# Appendix: Limits and scaling of the Shubnikov–de Haas amplitude in a two-dimensional hole gas

## 1. Result, conventions and premises

Let $e>0$ be the elementary charge, $B>0$ the field normal to the layer, $m$ the in-plane hole mass and $\omega_c=eB/m$. For levels that overlap and $\omega_c\tau_{\rm tr}\gg1$, the leading oscillation of the resistivity is

$$\frac{\Delta\rho_{xx}}{\rho_0}=-4\,e^{-\pi/(\omega_c\tau_q)}\,\frac{X}{\sinh X}\cos\frac{2\pi E_F}{\hbar\omega_c},\qquad X=\frac{2\pi^2k_BT}{\hbar\omega_c}.$$

Here $\rho_0=m/(pe^2\tau_{\rm tr})$ is the zero-field resistivity at sheet density $p$. The premises are:

1. One parabolic subband has two spin states and levels $E_n=\hbar\omega_c(n+\tfrac12)$. Zeeman splitting is zero except in the last part of Section 4. Thus $E_F=\pi\hbar^2p/m$.
2. Each level is a Lorentzian of fixed half-width $\Gamma=\hbar/(2\tau_q)$.
3. Scattering is elastic and conserves spin. Its rate is proportional to the density of states at the hole's energy.
4. $E_F$ is large compared with $\hbar\omega_c$, $\Gamma$ and $k_BT$.

The two times weight the scattering angle $\theta$ differently. If $W(\theta)$ is the rate per unit angle,

$$\frac1{\tau_q}=\int W\,d\theta,\qquad \frac1{\tau_{\rm tr}}=\int W(1-\cos\theta)\,d\theta .$$

## 2. Dimensional analysis

Under these premises the relative oscillation depends on $eB$, $m$, $\hbar$, $k_BT$, $E_F$, $\tau_q$ and $\tau_{\rm tr}$. These seven quantities contain three independent dimensions, which leaves four dimensionless groups:

$$a=\frac{\pi}{\omega_c\tau_q},\qquad X,\qquad u=\omega_c\tau_{\rm tr},\qquad \varphi=\frac{2\pi E_F}{\hbar\omega_c}.$$

The group $\varphi$ sets the phase. Since $E_F\propto p/m$, the mass cancels from it: $\varphi=\pi hp/(eB)$. The oscillation is therefore periodic in $1/B$ with frequency $hp/(2e)$.

The other groups define three fields,

$$B_D=\frac{\pi m}{e\tau_q},\qquad B_T=\frac{2\pi^2k_BTm}{\hbar e},\qquad B_{\rm tr}=\frac{m}{e\tau_{\rm tr}},$$

so that $a=B_D/B$, $X=B_T/B$ and $u=B/B_{\rm tr}$. The amplitude becomes

$$A=4e^{-B_D/B}\,\frac{B_T/B}{\sinh(B_T/B)} .$$

It is unchanged when $B$ and $T$ are multiplied by $\lambda$ and $\tau_q$ is divided by $\lambda$. The ratio $B_T/B_D=T/T_D$ defines the Dingle temperature $T_D=\hbar/(2\pi k_B\tau_q)$.

## 3. Derivation

**Density of states.** Let $\tilde g$ be the density of states divided by its zero-field value $g_0=m/(\pi\hbar^2)$. With $\phi=2\pi E/(\hbar\omega_c)$ and $d=e^{-a}$, Poisson summation over the Lorentzian levels gives

$$\tilde g=1+2\sum_{s=1}^{\infty}(-d)^s\cos s\phi=\frac{\sinh a}{\cosh a+\cos\phi}.$$

The factor $(-1)^s$ comes from the offset $\tfrac12$ in $E_n$, and $d^s$ is the Fourier transform of the Lorentzian. To first order, $\tilde g=1-2d\cos\phi$.

**Diffusion of the guiding centre.** For $u\gg1$ a hole moves on a cyclotron orbit of radius $R_c=v/\omega_c$ between collisions. A collision through angle $\theta$ shifts the orbit centre by a distance whose square is $2R_c^2(1-\cos\theta)$. In two dimensions the diffusion constant is one quarter of the mean squared shift per unit time. The collision rate carries a factor $\tilde g$, hence

$$D=\frac{R_c^2}{2\tau_{\rm tr}}\,\tilde g .$$

The Einstein relation at each energy, $\sigma_{xx}(E)=e^2g_0\tilde gD$, supplies a second factor $\tilde g$. With $\sigma_0=1/\rho_0$,

$$\sigma_{xx}(E)=\frac{\sigma_0}{u^2}\,\tilde g^{\,2}.$$

**Resistivity.** The Hall conductivity tends to $pe/B=\sigma_0/u$ for $u\gg1$. In an isotropic layer $\rho_{xx}=\sigma_{xx}/(\sigma_{xx}^2+\sigma_{xy}^2)$, which tends to $\sigma_{xx}/\sigma_{xy}^2$. Therefore

$$\frac{\rho_{xx}}{\rho_0}=\int\left(-\frac{\partial f}{\partial E}\right)\tilde g^{\,2}\,dE .$$

The first-order part of $\tilde g^{\,2}$ is $-4d\cos\phi$. One factor of 2 belongs to the density of states and the other to its square.

**Thermal average.** Put $E=E_F+k_BTx$. The phase is then $\varphi+Xx/\pi$, and the odd part of the cosine integrates to zero. The even part gives

$$\mathcal R\equiv\int_{-\infty}^{\infty}\frac{\cos(Xx/\pi)}{4\cosh^2(x/2)}\,dx=\frac{X}{\sinh X}.$$

Multiplication by $-4d\cos\varphi$ yields the result of Section 1.

## 4. Regimes and leading corrections

### Temperature: the group $X$

For small $X$,

$$\mathcal R=1-\frac{X^2}{6}+O(X^4),$$

so cooling changes the amplitude quadratically in $T$. For large $X$,

$$\mathcal R=2Xe^{-X}\left(1+e^{-2X}+\dots\right),\qquad A\simeq 8X\exp\left[-\frac{2\pi^2k_B(T+T_D)}{\hbar\omega_c}\right].$$

In this regime temperature and level width add in the exponent, with equal weights at $T=T_D$. The factor $\mathcal R$ falls to one half at $X=$ 2.18, which marks the thermal crossover. At fixed field the corresponding temperature is proportional to $B/m$ and does not depend on $\tau_q$.

### Level overlap: the group $a$

At fixed chemical potential, the Fourier series of $\tilde g^{\,2}$ can be summed. Its mean is $\coth a$, and its first harmonic is

$$-\frac{4d}{1-d^2}\cos\phi=-\frac{2}{\sinh a}\cos\phi .$$

For large $a$ the relative correction to the coefficient $4d$ is $d^2$. For small $a$ the coefficient tends to $2/a=2\omega_c\tau_q/\pi$, so the exponential law turns into a linear one. The crossover is at $a=1$, that is at $B=B_D$.

The second harmonic has leading coefficient $6d^2$, and its thermal factor is $2X/\sinh 2X$. Its ratio to the leading first harmonic is therefore

$$\frac{3d}{2\cosh X}.$$

Two premises enter at second order in $d$:

- *Fixed width.* If the width followed $\tilde g$, then $a$ would become $a\tilde g$. The term $-2d\cos\phi$ would gain $-4ad^2\cos^2\phi$.
- *Fixed chemical potential.* At fixed density, the chemical potential must compensate the oscillating number of states. This shifts the phase by $2d\mathcal R\sin\varphi$ and adds $8d^2\mathcal R^2\sin^2\varphi$ to $\rho_{xx}/\rho_0$.

Neither changes the first-order coefficient $4d$. The closed forms in $a$ belong to fixed width and fixed chemical potential.

The limit of small $a$ also needs $\sigma_{xx}\ll\sigma_{xy}$ at the peaks. There $\tilde g=\coth(a/2)\simeq2/a$, and $\sigma_{xx}/\sigma_{xy}=\tilde g^{\,2}/u$. The condition becomes

$$\omega_c\ll\frac{\pi^2\tau_{\rm tr}}{4\tau_q^2}.$$

### Classical field strength: the group $u$

To reach finite $u$, add the premise that the Drude form holds with scattering rate $\tilde g/\tau_{\rm tr}$, while the term $pe/B$ does not oscillate:

$$\sigma_{xx}=\sigma_0\frac{\tilde g^{\,2}}{\tilde g^{\,2}+u^2},\qquad \sigma_{xy}=\frac{\sigma_0}{u}-\frac{\tilde g}{u}\,\sigma_{xx}.$$

At $\tilde g=1$ these are the Drude conductivities. With $\tilde g=1+\delta$, expansion to first order in $\delta$ gives

$$\frac{\Delta\sigma_{xx}}{\bar\sigma_{xx}}=\frac{2u^2}{1+u^2}\,\delta,\qquad \frac{\Delta\rho_{xx}}{\rho_0}=2\delta ,$$

where $\bar\sigma_{xx}$ is the value at $\delta=0$. The conductivity amplitude is suppressed as $u^2$ for $u\ll1$ and approaches its limit with relative correction $-1/u^2$ for $u\gg1$. The crossover is at $B=B_{\rm tr}$. In the resistivity, the oscillation of $\sigma_{xy}$ cancels this factor, so within this extension the coefficient 4 does not depend on $u$.

The window $B_{\rm tr}\ll B\ll B_D$, in which $u$ and $a$ are both large, has the ratio of edges

$$\frac{B_D}{B_{\rm tr}}=\frac{\pi\tau_{\rm tr}}{\tau_q}.$$

Small-angle scattering widens it. For a Gaussian distribution of accumulated angle with standard deviation $s$, $\tau_q/\tau_{\rm tr}=1-e^{-s^2/2}$. This ratio tends to $s^2/2$ for small $s$ and to 1 for large $s$, where the direction after a collision is random.

### Fermi energy

Poisson summation over all integers includes levels with $n<0$. Replacing their sum by an integral gives a spurious contribution to $\tilde g$ of

$$\frac1\pi\arctan\frac{\Gamma}{E_F}\simeq\frac{\Gamma}{\pi E_F}.$$

A second correction arises because $R_c^2\propto E$. With $\tau_{\rm tr}$ independent of energy apart from $\tilde g$, the thermal integrand gains the factor $1+(k_BT/E_F)x$. To first order in $k_BT/E_F$ this shifts the phase by

$$\Delta\varphi=\pi\frac{k_BT}{E_F}\,\mathcal L(X),\qquad \mathcal L(X)=\coth X-\frac1X ,$$

and leaves the amplitude unchanged.

### Zeeman splitting

Let the spin states shift by $\pm g^*\mu_BB/2$, with $g^*\mu_BB\ll E_F$. Their phases shift by $\pm z$, where $z=\pi g^*m/(2m_e)$ and $m_e$ is the free-electron mass. The mean of the two cosines is $\cos z\cos\varphi$, so the first-order amplitude acquires the factor $\lvert\cos z\rvert$.

This factor is independent of $B$ when $g^*$ and $m$ are. For small $z$ it is $1-z^2/2$. It first vanishes at $\lvert g^*\rvert m/m_e=1$, where the leading oscillation disappears.

## 5. The Dingle plot

Divide the measured amplitude by the thermal factor and take the logarithm:

$$Y=\ln\left(A\,\frac{\sinh X}{X}\right)=\ln4-\frac{\pi m}{e\tau_q}\,\frac1B .$$

Against $1/B$, the slope is $-B_D=-\pi m/(e\tau_q)$ and the intercept of $Y$ is $\ln4$. If the reduced amplitude itself is drawn on a logarithmic axis, its intercept is 4. The regimes of Section 4 change the line as follows.

**Thermal factor omitted.** The slope of $\ln A$ is $-[B_D+B_T\mathcal L(X)]$. A lifetime read from this slope obeys

$$\frac1{\tau_{\rm app}}=\frac1{\tau_q}+\frac{2\pi k_BT}{\hbar}\,\mathcal L(X).$$

For small $X$, $\mathcal L\simeq X/3$ and the added rate scales as $T^2/B$. For large $X$, $\mathcal L\simeq1-1/X$, and the added rate tends to $2\pi k_BT/\hbar$.

**Levels beginning to separate.** In the model with fixed width and fixed chemical potential, the reduced amplitude relative to $\rho_0$ is $2/\sinh a$. Its local logarithmic slope is

$$-B_D\coth a\simeq-B_D(1+2d^2).$$

If the oscillation is divided by the running mean $\rho_0\coth a$ instead, the amplitude is $2/\cosh a$. The slope is then $-B_D\tanh a\simeq-B_D(1-2d^2)$. The choice of denominator thus reverses the sign of the leading curvature correction.

**Conductivity used in place of resistivity.** The factor $u^2/(1+u^2)$ from Section 4 adds to the slope

$$-\frac{2B_{\rm tr}^2/B}{1+B_{\rm tr}^2/B^2}.$$

Since $2q/(1+q^2)\le1$, its magnitude is at most $B_{\rm tr}$, reached at $B=B_{\rm tr}$. Relative to $B_D$ the change is at most $\tau_q/(\pi\tau_{\rm tr})$.

**Zeeman factor.** A constant $\lvert\cos z\rvert$ moves the intercept to $\ln(4\lvert\cos z\rvert)$ and preserves the slope.

## 6. Numbers for a model strained-germanium hole well

The model well has density 3 × 10¹¹ cm⁻² and temperature 0.5 K. The assumed parameters are a hole mass of 0.07 $m_e$, a quantum lifetime of 1 ps and a transport lifetime of 10 ps. Zeeman splitting is set to zero. The numbers below describe this model.

The Fermi energy is 10.3 meV and the level half-width is 0.329 meV. The missing-level correction of Section 4 is 0.0102. If the accumulated scattering angle is Gaussian, its standard deviation is 26.3 degrees.

| Crossover | Condition | Value |
|---|---|---|
| Classical field | $\omega_c\tau_{\rm tr}=1$ | 0.0398 T |
| Thermal field | $X=1$ | 0.514 T |
| Level separation | $a=1$ | 1.25 T |
| Dingle temperature | $T=T_D$ | 1.22 K |
| Half thermal amplitude at 0.5 T | $\mathcal R=1/2$ | 1.06 K |

The chosen temperature lies below $T_D$, so $B_T<B_D$ and level width contributes the larger characteristic field. The next table compares the first-order amplitude $A$ with the first harmonic $A_1=(2/\sinh a)\mathcal R$ of the model with fixed width and fixed chemical potential.

| $B$ (T) | $\omega_c\tau_q$ | $\omega_c\tau_{\rm tr}$ | $X$ | $A$ | $A_1$ |
|---|---|---|---|---|---|
| 0.3 | 0.754 | 7.54 | 1.71 | 0.0395 | 0.0395 |
| 0.5 | 1.26 | 12.6 | 1.03 | 0.277 | 0.279 |
| 0.8 | 2.01 | 20.1 | 0.643 | 0.783 | 0.819 |

At 0.8 T, the peak ratio $\sigma_{xx}/\sigma_{xy}=\tilde g^{\,2}/u$ before thermal averaging is 0.116.

**Onset.** For a detection threshold $A=r$ with $r=$ 0.001, the first-order law gives an onset field of 0.175 T. In the limit $T\to0$ the onset is $B_D/\ln(4/r)$, here 0.151 T. A lower threshold therefore reduces the zero-temperature onset only through a logarithm.

**Reading the plot.** The first-order Dingle line has slope $-B_D=$ −1.25 T. A line through the two reduced amplitudes $2/\sinh a$ at 0.5 T and 0.8 T has slope −1.30 T. It yields an apparent lifetime of 0.961 ps and an amplitude intercept of 4.46. The lifetime is too short and the intercept exceeds 4, as the slope $-B_D\coth a$ requires.

At 0.5 T, omission of the thermal factor from the first-order amplitude gives a local apparent lifetime of 0.883 ps. Both errors shorten the inferred lifetime. The first shrinks towards lower field as $e^{-2B_D/B}$, while the second grows there because $\mathcal L(X)$ increases with $1/B$.

Towards small $1/B$ the reduced amplitude $2/\sinh a$ rises above the straight first-order line and $2/\cosh a$ falls below it, whereas the amplitude $A$, with its thermal factor left in, drops away from the line towards large $1/B$. The amplitudes are drawn on a logarithmic axis against $1/B$ for the model well, with the temperature fixed at 0.5 K, the mass at 0.07 $m_e$ and $\tau_q$ at 1 ps. The vertical line marks the level-separation crossover $a=1$.

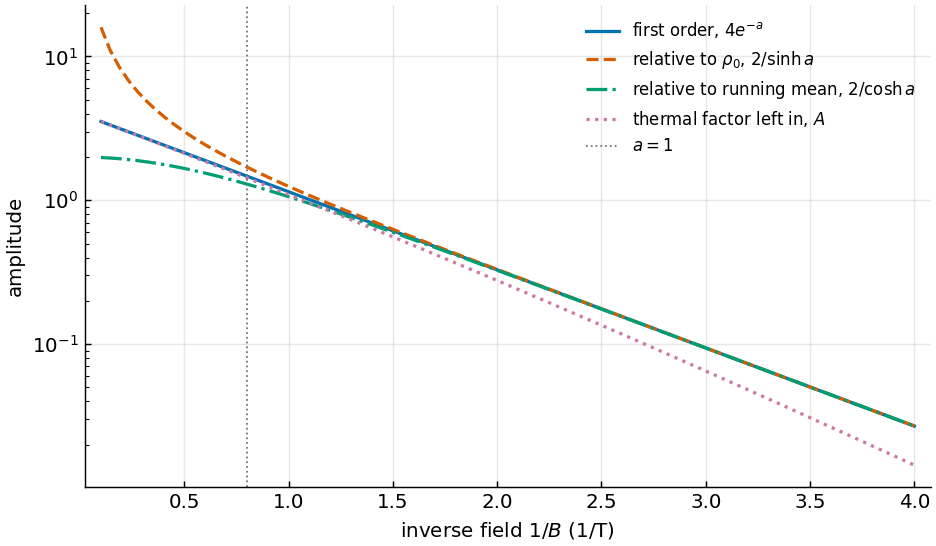

